HEAT OF ORTHO–PARA CONVERSION AND SELF-CONVERSION BOIL-OFF

Shared premises

Which levels exist. The model of H₂ is a rigid rotor of two spin-1/2 protons, held in its vibrational ground state and in a ¹Σg⁺ electronic state. Level J has the molar energy E_J = RθJ(J+1), where R is the gas constant and the rotational temperature is assumed to be θ = 85 K. All numerical results below belong to this model.

Exchanging the protons multiplies the rotational function by (−1)^J and must reverse the sign of the total wave function. Even J therefore goes with the antisymmetric spin singlet (para), and odd J with the three symmetric triplet states (ortho). With no energy assigned to the spins, the degeneracy is g_J = 2J+1 for even J and g_J = 3(2J+1) for odd J.

What is in equilibrium. Let x be the ortho mole fraction. The levels within each species are in equilibrium at the temperature T, while x changes slowly enough to count as a separate state variable. The gas is ideal, with classical translation. With w = exp(−θ/T), define

Zₚ = Σ(even J) g_J exp(−E_J/RT) = 1 + 5w⁶ + …,
Zₒ = Σ(odd J) g_J exp(−E_J/RT) = 9w² + 21w¹² + … .  (1)

Normal hydrogen means x = x₀ = 3/4. For T ≫ θ, a sum over every second J tends to half the integral of (2J+1) exp[−J(J+1)θ/T] over J, that is, to T/(2θ). The spin factor then leaves Zₒ/Zₚ → 3, the ortho-to-para ratio of the normal mixture.

Heat per mole of what. Released heat counts as positive, and ξ is the amount converted from ortho to para. The symbol q means the heat released at constant T and pressure P per mole converted. The symbol Q means the heat released per mole of mixture on going from x₀ to the equilibrium fraction xₑ.

What the vessel does. An amount n of well-mixed liquid, initially n₀ with ortho fraction x₀, boils at constant pressure and temperature T_b. Its molar latent heat is L. No heat crosses the wall. Vapour is vented as it forms and has no further contact with the liquid. Conversion follows the one-way, second-order law

dξ/dt = k n x²,  (2)

with k constant.

Route A: canonical averages and an enthalpy balance

A1. Each species has its own normalisation. At fixed x, an ortho molecule occupies the odd level J with probability g_J exp(−E_J/RT)/Zₒ, and a para molecule occupies an even level with the corresponding probability. The molar rotational energies are

uₒ = (1/Zₒ) Σ(odd J) g_J E_J exp(−E_J/RT),
uₚ = (1/Zₚ) Σ(even J) g_J E_J exp(−E_J/RT).  (3)

Both are measured from J = 0. The spin factor 3 cancels in uₒ. In full equilibrium one Boltzmann distribution covers all levels, and the total weight of the odd ones is

xₑ = Zₒ/(Zₒ + Zₚ).  (4)

Here the spin factor remains.

A2. Why an energy difference is the heat. Translation and the PV term contribute 5RT/2 to the molar enthalpy of either species, so

h = 5RT/2 + x uₒ + (1 − x)uₚ.

At constant pressure the heat released equals the fall in enthalpy. Since h is linear in x at fixed T, each mole converted releases the same heat:

q = uₒ − uₚ,  Q = q(x₀ − xₑ).  (5)

A3. Where the 2 comes from. Inserting the first levels in (3) gives

uₒ = Rθ(18w² + 252w¹² + …)/(9w² + 21w¹² + …),
uₚ = Rθ(30w⁶ + …)/(1 + 5w⁶ + …).

The first quotient is 2Rθ[1 + O(w¹⁰)], and so

q = 2Rθ[1 − 15w⁶ + O(w¹⁰)].  (6)

As T → 0, the ortho molecules collect in J = 1 and the para molecules in J = 0. The heat q tends to the gap between these levels, 2Rθ = 1.41 kJ per mole of J = 1 molecules. Equation (4) gives xₑ → 0, so normal hydrogen releases

Q → (3/4)·2Rθ = 3Rθ/2 = 1.06 kJ per mole of mixture.

A4. The gas at finite temperature. Equations (3) to (5), summed through J = 15, give for normal gas brought to equilibrium isothermally:

| Quantity | 77 K | 150 K |
| xₑ | 0.4957 | 0.7145 |
| uₒ in J/mol | 1413.7 | 1470.1 |
| uₚ in J/mol | 28.0 | 607.6 |
| q in J/mol | 1385.7 | 862.4 |
| Q in J/mol | 352.4 | 30.6 |

Between the two temperatures Q falls by a factor of 11.5. A factor of 7.17 arises because fewer molecules convert. The remaining factor of 1.61 arises because uₚ rises more than uₒ, which lowers q.

The two causes separated in step A4 set in at different temperatures, as the plot of q, x₀q and Q = q(x₀ − xₑ) against T shows for θ = 85 K and x₀ = 3/4. On warming, Q is the first to leave its low-temperature limit of 1060 J per mole of mixture: it drops below x₀q, the heat of complete conversion, because xₑ grows while q is still close to 2Rθ = 1413 J/mol. At higher temperatures q falls as well, as uₚ catches up with uₒ.

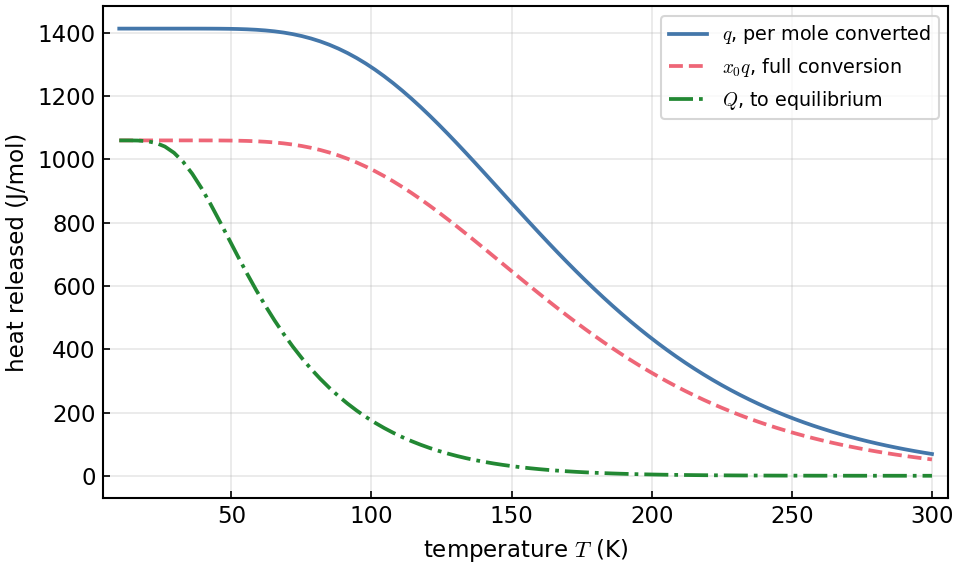

A5. Why evaporation drops out of the equation for x. Take the vapour to leave with the composition of the liquid. The amount vented is −dn, and it removes the amount −x dn of ortho molecules. The ortho balance is

d(nx) = −dξ + x dn, hence n dx = −dξ.  (7)

With (2) this becomes dx/dt = −kx². Separating variables gives 1/x − 1/x₀ = kt, or

x = x₀/(1 + kx₀t).  (8)

A6. The balance is that of an open system. Take the rotational energies (3) to hold in the liquid, and T_b and L to be independent of x. The molar enthalpy of the liquid then has the slope ∂h_liq/∂x = q, evaluated at T_b, and the vapour has h_vap = h_liq + L. At constant pressure and with no heat input, the enthalpy of the liquid changes by what the vapour carries away:

d(n h_liq) = (h_liq + L) dn.

The left side is h_liq dn + nq dx. The terms h_liq dn cancel, leaving

L dn = nq dx.  (9)

Both differentials are negative. Since q/L is constant, integration gives

n/n₀ = exp[−(q/L)(x₀ − x)],  (10)

and (8) supplies the time dependence through x₀ − x = kx₀²t/(1 + kx₀t).

A7. Why some liquid survives. For a model liquid assume T_b = 20 K, L = 900 J/mol and k = 3 × 10⁻⁶ s⁻¹. The correction 15w⁶ in (6) is then 1.3 × 10⁻¹⁰, and q/L = 1.57. Starting from the normal composition:

| t in s | x | n/n₀ |
| 1 × 10⁵ | 0.612 | 0.805 |
| 1 × 10⁶ | 0.231 | 0.442 |
| 1 × 10⁷ | 0.032 | 0.324 |

The stored conversion heat is qx₀/L = 1.18 times the heat needed to evaporate the whole charge. Yet as x → 0, equation (10) leaves the fraction exp(−qx₀/L) = 0.308. The reason is that vented ortho molecules take their rotational energy with them. Equations (7) and (9) give qξ = L(n₀ − n), so in this limit the fraction of the initial ortho molecules that convert inside the vessel is

[1 − exp(−qx₀/L)]/(qx₀/L) = 0.588.

The rest leave unconverted.

Route B: chemical potentials and an entropy balance

B1. Each internal state is a component. Treat the hydrogen as an ideal mixture whose components are the individual rotation and spin states. If level J has the mole fraction y_J, each of its states has the fraction y_J/g_J and the chemical potential

μ_J = μ*(T,P) + E_J + RT ln(y_J/g_J),

where μ* is common to all states. Equilibrium within the ortho species means that all odd levels share one value μₒ. Solve for y_J and require the odd fractions to add up to x. Doing the same for the even levels gives

μₒ = μ* + RT ln(x/Zₒ),  μₚ = μ* + RT ln[(1 − x)/Zₚ].  (11)

The sums (1) enter here through the normalisation, and no energy is averaged.

B2. What drives conversion. Define the affinity A = μₒ − μₚ. For a closed sample dG = −S dT + V dP − A dξ, where G is the Gibbs energy, S the entropy and V the volume. From (11),

A = RT ln[x/(1 − x)] − RT ln K,  K = Zₒ/Zₚ.  (12)

The affinity increases with x and vanishes at xₑ = K/(1 + K). This composition is therefore the minimum of G, and it agrees with (4).

B3. The affinity is not the heat. Conversion produces the entropy A dξ/T. A closed isothermal sample that releases the heat q dξ thus obeys

T dS = −q dξ + A dξ.

Equality of the mixed second derivatives of G gives ∂S/∂ξ = ∂A/∂T, with the temperature derivative taken at fixed x and P. Hence

q = A − T ∂A/∂T.  (13)

The composition term in (12) is proportional to T and cancels from this combination. What remains is the van 't Hoff relation

q = RT² d(ln K)/dT.  (14)

It contains no x, so integration over the composition gives Q = q(x₀ − xₑ).

B4. The low-temperature limit is a slope. From (1),

ln K = ln 9 − 2θ/T − 5w⁶ + O(w¹⁰).

The constant ln 9, which counts three spin states times three orientations of J = 1, disappears on differentiation. Since T² d(w⁶)/dT = 6θw⁶, equation (14) gives q = 2Rθ − 30Rθw⁶ + …, which is (6). Also K → 0, so Q → 3Rθ/2 for normal hydrogen. At any temperature, differentiating (1) term by term gives RT² d(ln Zₒ)/dT = uₒ and RT² d(ln Zₚ)/dT = uₚ, so (14) and (5) agree throughout.

B5. How the heat divides. The fall in molar Gibbs energy is the integral of A over x from xₑ to x₀:

W = RT {x₀ ln(x₀/xₑ) + (1 − x₀) ln[(1 − x₀)/(1 − xₑ)]}.

The molar entropy s has the slope ∂s/∂x = −∂A/∂T, so integrating (13) gives

Q = W + T[s(x₀) − s(xₑ)].

At 77 K the two terms are 86.5 and 265.9 J/mol, and Q = 352.4 J/mol. At 150 K they are 3.9 and 26.6 J/mol, and Q = 30.6 J/mol. The totals are those of A4. At both temperatures the entropy term is the larger.

B6. Why the vapour has the composition of the liquid. Let (11) hold in both phases, with the same Zₒ and Zₚ but with different functions μ*_liq and μ*_vap. Equating the chemical potentials of each species across the surface gives

x_vap/x = (1 − x_vap)/(1 − x) = exp[(μ*_liq − μ*_vap)/RT].

The first equality forces x_vap = x. The exponential is then 1, so T_b is fixed by μ*_liq = μ*_vap, whatever the value of x. The rotational and mixing entropies are the same in both phases. Consequently L = T_b(s_vap − s_liq) is independent of x as well. Evaporation leaves x unchanged, so conversion accounts for its whole change: dξ = −n dx.

B7. Adiabatic does not mean isentropic. Evaporation between phases of equal temperature and chemical potentials produces no entropy, but conversion does. The entropy of the liquid changes by outflow and by production:

d(n s_liq) = s_vap dn + A dξ/T_b.

Insert s_vap = s_liq + L/T_b, ds_liq = −(∂A/∂T) dx and dξ = −n dx. After cancelling s_liq dn and multiplying by T_b,

n(A − T_b ∂A/∂T) dx = L dn.

By (13) the bracket is q. Thus d(ln n) = (q/L) dx, and

n/n₀ = exp[−(q/L)(x₀ − x)].

The logarithms of composition in the entropy of mixing have cancelled against those in the entropy production.

B8. The clock and its range. The para-to-ortho ratio ρ = (1 − x)/x is unchanged by evaporation. Converting dξ adds dξ to the para amount n(1 − x) and removes it from the ortho amount nx, so dρ = dξ/(nx²). By (2), dρ/dt = k. Then ρ = (1 − x₀)/x₀ + kt, and x = 1/(1 + ρ) = x₀/(1 + kx₀t), which is (8).

The entropy production rate Aknx²/T_b must not be negative. By (12), this restricts the one-way law (2) to x ≥ xₑ(T_b), that is, to

t ≤ (1/xₑ − 1/x₀)/k.

For the model liquid xₑ = 0.00183, and the bound is 1.8 × 10⁸ s. At that time n/n₀ = 0.309, compared with 0.308 in the formal limit x → 0.

What each route assumes

Both routes. They share the rigid-rotor levels, the exchange symmetry of the protons, equilibrium within each species and an ideal gas. The value q = 2Rθ further requires 15 exp(−6θ/T) ≪ 1. The boil-off law requires constant pressure, an adiabatic wall, a well-mixed liquid and immediate venting. Neither derivation of (10) uses the rate law, so the relation between n and x holds for any conversion kinetics under these premises. The rate law (2) enters in turning x into a function of time.

Route A. It uses canonical probabilities and the first law. For the liquid it takes as separate premises that the rotational energies are those of the gas, that the vapour has the composition of the liquid, and that T_b and L do not depend on x. It needs no expression for the entropy of mixing.

Route B. It uses the chemical potentials of an ideal mixture and the second law, with conversion as the sole source of entropy. For the liquid it assumes equilibrium at the surface and that condensation shifts the chemical potential of every internal state by the same function of T and P. From these premises it derives the equal compositions and the constancy of T_b and L that route A assumes. It also yields the range x ≥ xₑ(T_b) within which the time law (8) is consistent with the second law.